\section{What strain does to a hopping adatom}

A strain field changes two energies of an adatom: its energy in a binding site and its energy at the saddle between two sites. The derivation below gives the adatom current when both energies vary along a terrace. The site energy decides where adatoms collect in equilibrium, while the saddle energy affects how fast they get there, but not where they collect.

\section{Premises and conventions}

\begin{enumerate}
\item Binding sites form rows with spacing $a$ along $x$ and spacing $b$ along $y$, one site per cell $ab$. Positions, lengths and densities refer to the unstrained lattice, so the sites stay equally spaced in $x$.
\item The strain is static and varies along $x$ alone. An adatom has energy $U_m(x)$ in a site at $x$ and energy $U_s(x)$ at a saddle at $x$. Both are measured from the same zero, and $U_s>U_m$.
\item Adatoms hop between nearest neighbours. The saddle for a hop along $x$ lies midway between the two sites and is shared by the forward and the backward hop. The rate of a hop in one given direction is
\begin{equation}
\Gamma=\nu\exp\left(-\frac{E_{\rm saddle}-E_{\rm site}}{k_BT}\right),
\label{eq:rate}
\end{equation}
with the same prefactor $\nu$ for every site and direction, and a uniform temperature $T$.
\item The coverage is low enough that blocking of occupied sites and interactions between adatoms are left out of the rates.
\item The functions $U_m$, $U_s$ and the areal adatom density $n$ are smooth and vary slowly over one spacing $a$. The density is uniform along $y$.
\end{enumerate}

The current density $j$ is the net number of adatoms that cross a line parallel to $y$, per unit length of line and unit time. It is positive toward $+x$. Hops along $y$ leave $x$ unchanged and add nothing to $j$.

\section{The current across one bond}

Take the bond whose midpoint is at $x$. Its left site is at $x-a/2$, its right site is at $x+a/2$, and its saddle energy is $U_s(x)$. A site at $x'$ is occupied with probability $p(x')=ab\,n(x')$.

Adatoms cross to the right at the rate $p(x-a/2)$ times the forward hop rate, and to the left at the rate $p(x+a/2)$ times the backward hop rate. Each bond occupies a length $b$ of the line, so the difference is divided by $b$:
\begin{equation}
\begin{aligned}
j(x)=\nu a\Big[&n(x-\tfrac a2)\,e^{-[U_s(x)-U_m(x-a/2)]/k_BT}\\
-\,&n(x+\tfrac a2)\,e^{-[U_s(x)-U_m(x+a/2)]/k_BT}\Big].
\end{aligned}
\label{eq:bond}
\end{equation}

The saddle factor is common to both terms because both hops pass the same saddle. Define
\begin{equation}
g(x)=n(x)\,e^{U_m(x)/k_BT}.
\label{eq:g}
\end{equation}
Equation (\ref{eq:bond}) then becomes
\begin{equation}
j(x)=-\nu a\,e^{-U_s(x)/k_BT}\left[g(x+\tfrac a2)-g(x-\tfrac a2)\right].
\label{eq:diff}
\end{equation}

The sign of the current is therefore set by the difference in $g$, which contains the density and the site energy. The saddle energy enters as a positive multiplier and cannot change that sign.

\section{From the lattice to a continuum}

Expand $g$ about the midpoint. The even terms of the two Taylor series cancel, which leaves
\begin{equation}
g(x+\tfrac a2)-g(x-\tfrac a2)=a\frac{dg}{dx}+\frac{a^3}{24}\frac{d^3g}{dx^3}+\dots
\label{eq:taylor}
\end{equation}
Slow variation over $a$ justifies keeping the first term:
\begin{equation}
j=-\nu a^2e^{-U_s/k_BT}\frac{dg}{dx}.
\label{eq:gform}
\end{equation}

The product rule applied to Eq.~(\ref{eq:g}) gives
\begin{equation}
\frac{dg}{dx}=e^{U_m/k_BT}\left(\frac{dn}{dx}+\frac{n}{k_BT}\frac{dU_m}{dx}\right).
\end{equation}
Inserting this into Eq.~(\ref{eq:gform}) yields the drift--diffusion law
\begin{equation}
\boxed{\;j=-D(x)\left[\frac{dn}{dx}+\frac{n}{k_BT}\frac{dU_m}{dx}\right],\qquad
D(x)=\nu a^2\exp\left[-\frac{U_s(x)-U_m(x)}{k_BT}\right].\;}
\label{eq:main}
\end{equation}

The first term is diffusion down the density gradient. The second is drift toward lower site energy. No factor $1/2$ appears in $D$ because $\nu$ counts hops in one direction; the total hop rate along $x$ is twice as large.

\section{Equilibrium: the saddle energy drops out}

In equilibrium the current across every bond vanishes. By Eq.~(\ref{eq:diff}), $g$ then has the same value on all sites, so
\begin{equation}
n_{\rm eq}(x)=C\,e^{-U_m(x)/k_BT},
\label{eq:boltz}
\end{equation}
where the constant $C$ is fixed by the number of adatoms. This step used the bond current before its expansion, so it holds without the premise of slow variation.

If $U_m$ is constant and $U_s$ varies, Eq.~(\ref{eq:boltz}) gives a uniform density. A gradient of the saddle energy alone thus produces no equilibrium accumulation, although it makes $D$ depend on position.

It remains to show that the adatoms reach this state. Consider one period $\Lambda$ of a periodic strain field with a density of the same period. The beam is closed, and no adatoms desorb or attach to steps or islands. Conservation of adatoms then reads $\partial n/\partial t=-\partial j/\partial x$. Define
\begin{equation}
H=\frac12\int_0^\Lambda n^2e^{U_m/k_BT}\,dx .
\end{equation}
Since $U_m$ is static, differentiation under the integral and one integration by parts, whose boundary terms cancel by periodicity, give
\begin{equation}
\frac{dH}{dt}=\int_0^\Lambda g\,\frac{\partial n}{\partial t}\,dx
=\int_0^\Lambda j\,\frac{\partial g}{\partial x}\,dx
=-\nu a^2\int_0^\Lambda e^{-U_s/k_BT}\left(\frac{\partial g}{\partial x}\right)^2dx\le 0 .
\label{eq:H}
\end{equation}
The quantity $H$ is bounded below by zero and falls as long as $g$ is not uniform. Its decrease stops when $g$ is uniform, which is the distribution (\ref{eq:boltz}). The saddle energy appears in the rate of decrease and not in the end state.

\section{Where the saddle energy does matter}

\subsection{Current between two fixed densities}

Suppose that $n$ is held fixed at $x_1$ and at $x_2>x_1$, with no source or sink between them. In the steady state $j$ is constant there. Multiply Eq.~(\ref{eq:gform}) by $e^{U_s/k_BT}$ and integrate:
\begin{equation}
j=\nu a^2\,\frac{g(x_1)-g(x_2)}{\displaystyle\int_{x_1}^{x_2}e^{U_s(x)/k_BT}\,dx}.
\label{eq:transport}
\end{equation}
The numerator is the driving difference, fixed by densities and site energies at the ends. The denominator acts as a resistance, built from the saddle energies along the path. Raising the saddles lowers the current without reversing it.

\subsection{Mean velocity of one adatom}

An adatom in a site at $x$ sees one saddle at $x+a/2$ and another at $x-a/2$. Its mean displacement per unit time is
\begin{equation}
v(x)=\nu a\,e^{U_m(x)/k_BT}\left[e^{-U_s(x+a/2)/k_BT}-e^{-U_s(x-a/2)/k_BT}\right].
\end{equation}
The same expansion as before gives, to leading order in $a$,
\begin{equation}
v=-\frac{D}{k_BT}\frac{dU_s}{dx}.
\label{eq:v}
\end{equation}

So the mean velocity of a single adatom follows the saddle gradient, whereas the drift term in Eq.~(\ref{eq:main}) follows the site gradient. The two statements agree because $D$ varies in space. From its definition,
\begin{equation}
\frac{dD}{dx}=\frac{D}{k_BT}\left(\frac{dU_m}{dx}-\frac{dU_s}{dx}\right),
\end{equation}
and hence
\begin{equation}
vn-\frac{d(Dn)}{dx}
=-D\frac{dn}{dx}-\frac{Dn}{k_BT}\frac{dU_m}{dx}=j .
\label{eq:split}
\end{equation}

For constant $U_m$ and uniform $n$, the term $vn$ and the term $-n\,dD/dx$ cancel. On the lattice the reason is direct: the two sites of each bond hold equally many adatoms at equal energy and share one saddle, so equal numbers cross in both directions. A nonzero mean velocity of individual adatoms is therefore compatible with zero current.

\section{Numerical illustration: Si above a buried dislocation network}

Consider a model Si(001) terrace above a buried dislocation network. The model keeps the strain modulation from one set of parallel dislocation lines,
\begin{equation}
\varepsilon(x)=\varepsilon_0\cos(Qx),\qquad Q=\frac{2\pi}{\Lambda},
\end{equation}
with tension counted positive. Both energies are taken as linear in strain:
\begin{equation}
U_m=U_{m0}+\lambda_m\varepsilon(x),\qquad U_s=U_{s0}+\lambda_s\varepsilon(x).
\end{equation}

The given conditions are a temperature of 900 K and a period $\Lambda$ of 50 nm. All other parameters are assumed:
\begin{itemize}
\item strain amplitude $\varepsilon_0$: 0.5\%;
\item site coupling $\lambda_m$: 10 eV per unit strain;
\item saddle coupling $\lambda_s$: negative, with magnitude 4 eV per unit strain;
\item mean barrier $U_{s0}-U_{m0}$: 0.7 eV;
\item hop length $a$: 0.4 nm;
\item prefactor $\nu$: 10¹³ s$^{-1}$.
\end{itemize}
The numbers that follow are results of this model.

\textbf{Check of slow variation.} The site energy changes between neighbouring sites by at most $Qa\lambda_m\varepsilon_0$, which is 0.032 $k_BT$.

\textbf{Equilibrium density.} Define the ratio $u=\lambda_m\varepsilon_0/k_BT$, here 0.645. Equation (\ref{eq:boltz}), normalised to the mean density $\bar n$ over one period, becomes
\begin{equation}
\frac{n_{\rm eq}(x)}{\bar n}=\frac{e^{-u\cos Qx}}{I_0(u)},\qquad
I_0(u)=\frac1{2\pi}\int_0^{2\pi}e^{-u\cos\theta}\,d\theta ,
\end{equation}
where $I_0$ is the modified Bessel function of order zero. The table lists this density with the local barrier and diffusion coefficient.

\begin{center}
\begin{tabular}{lccc}
\hline
Position & $U_s-U_m$ (eV) & $D$ (cm$^2$/s) & $n_{\rm eq}/\bar n$\\
\hline
$x=0$, tensile maximum & 0.630 & 4.75 × 10⁻⁶ & 0.474\\
$x=\Lambda/4$, zero strain & 0.7 & 1.92 × 10⁻⁶ & 0.904\\
$x=\Lambda/2$, compressive maximum & 0.770 & 7.80 × 10⁻⁷ & 1.72\\
\hline
\end{tabular}
\end{center}

The density at the compressive maximum exceeds that at the tensile maximum by the factor $e^{2u}$, which is 3.63. The coupling $\lambda_s$ does not enter this factor. With $\lambda_m=0$ and $\lambda_s$ unchanged, the factor would be 1.

\textbf{Approach to equilibrium.} Let a short, uniform deposition pulse leave the density $\bar n$ everywhere, and then close the beam. At $x=\Lambda/4$, Eq.~(\ref{eq:main}) gives
\begin{equation}
\frac{j}{\bar n}=\frac{DQ\lambda_m\varepsilon_0}{k_BT}.
\end{equation}
Its value is 1.56 cm/s toward $+x$, that is, toward the compressive maximum. The bond current (\ref{eq:bond}), evaluated without expansion for a bond centred there, differs from this value by a relative amount of 6.2 × 10⁻⁵.

At the same position, Eq.~(\ref{eq:v}) gives a mean adatom velocity of 0.624 cm/s toward $-x$, that is, toward the tensile maximum. The individual adatom thus moves on average against the net current. By Eq.~(\ref{eq:split}), the term $-\bar n\,dD/dx$ outweighs this motion, and the adatoms collect at the compressive maximum, where their site energy is lowest.

The mean adatom velocity $v$ is negative all the way between the tensile and the compressive maximum, while the net current $j/\bar n$ is positive. The curves show both, together with the gradient term $-dD/dx$ that makes up the difference, for the uniform density $\bar n$ just after the pulse, with $T$ = 900 K, $\Lambda$ = 50 nm and the other parameters as listed above. All three are largest in magnitude on the tensile side of $x=\Lambda/4$, where $D$ is higher.

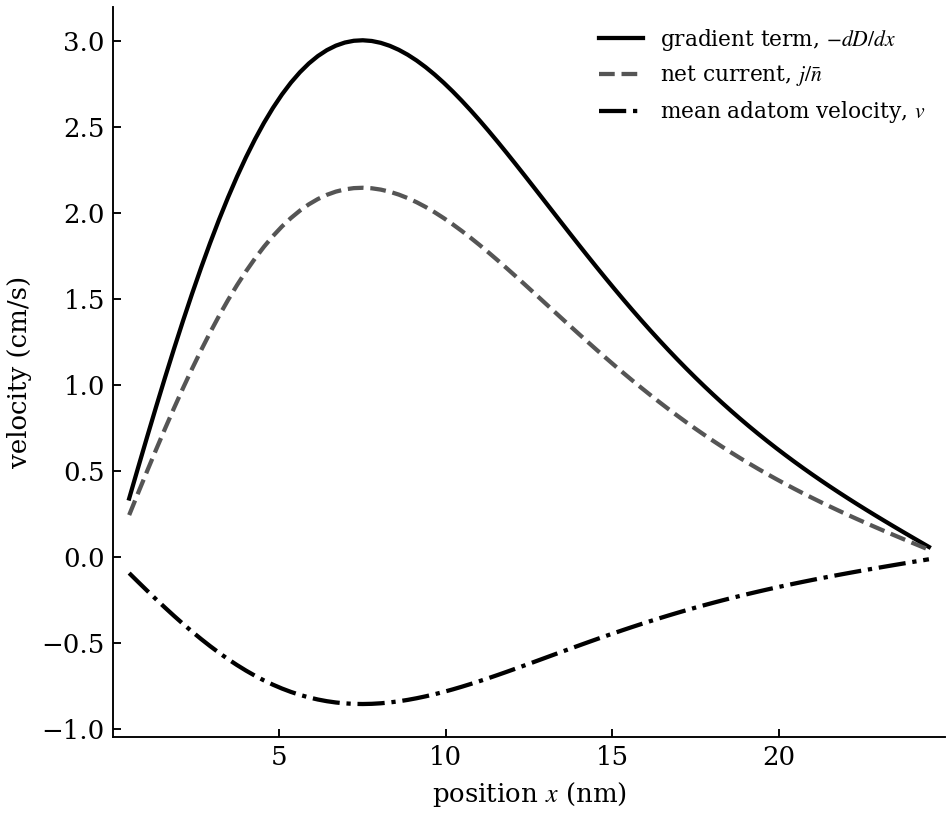

